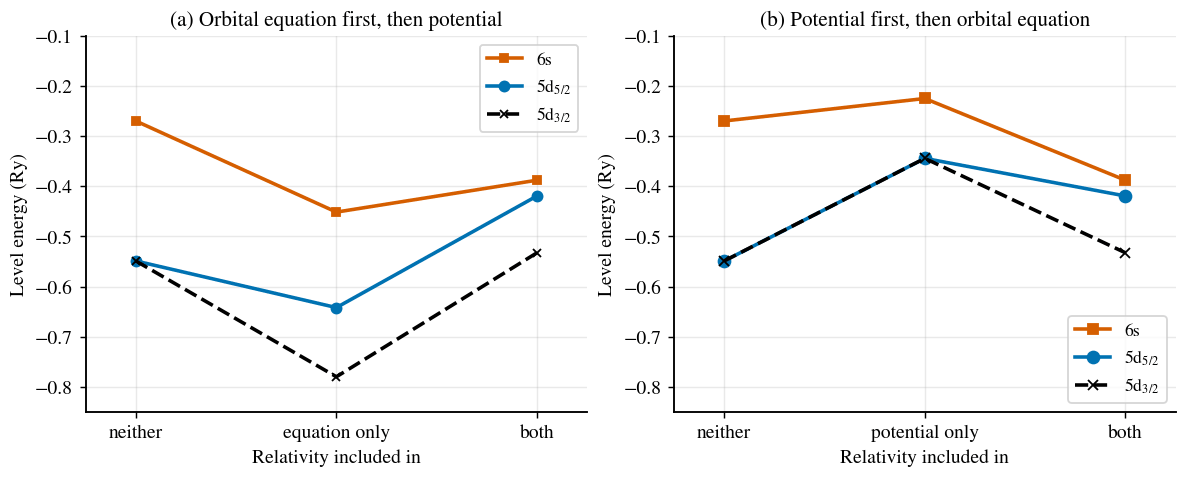

Gold atom, $5d^{10}6s^1$, Dirac-Slater with local exchange. The middle points are mixed cases: relativity in the orbital equation or in the frozen potential, but not in both.

In (b), the relativistic potential lifts the 5d level without splitting it: cross and blue circle still coincide at the middle position. In (a), where the equation has already split the level, the same change of potential moves the two 5d lines by different amounts. The black dashed one climbs more steeply, so the splitting shrinks.

How can a potential that makes no splitting of its own take some away?

Idea: it loosens the 5d orbital. The contracted s and p core shells screen the nucleus better, 5d spreads out, and less of it is left where spin-orbit coupling is strong. If so, the spacings in (a) should tell me how much the orbital has swollen, though no radius is plotted.

To first order the splitting goes as $\langle V'/r\rangle$, with $V$ the potential energy at distance $r$ from the nucleus and the average taken over the 5d orbital. Close in, $V'\propto 1/r^2$, so this is roughly $\langle r^{-3}\rangle$. Suppose the whole orbital stretches by a factor $s$. Then

$$\frac{\text{splitting before}}{\text{splitting after}}\approx s^3 .$$

"Before" is the blue-black distance at "equation only" in (a), "after" the one at "both". With a ruler on the axis I get a ratio between 1.2 and 1.3. Cube roots: 1.06 and 1.09. So 5d should have grown by 6 to 9% in that last step.

Check against the orbitals themselves. The mean 5d radius, averaged over the ten electrons, goes from 1.492 to 1.624 bohr in the same step:

$$\frac{1.624}{1.492}=1.09 .$$

Top end of my range. Good enough for a ruler and a cube root.

It doesn't prove a uniform stretch. The mean radius is governed by the outer part of the orbital, the splitting by the inner part, and stronger screening also weakens $V'$ itself. The two spacings can't separate a thinner inner orbital from a weaker field. But the size is right for loosening to be a large part of the story.

Useful consequence: solving the Dirac equation in a nonrelativistic potential gives a 5d splitting that is too large, by the same ratio I just read off. Spin-orbit coupling enters through the orbital equation, but its size here also depends on what relativity has done to the other shells.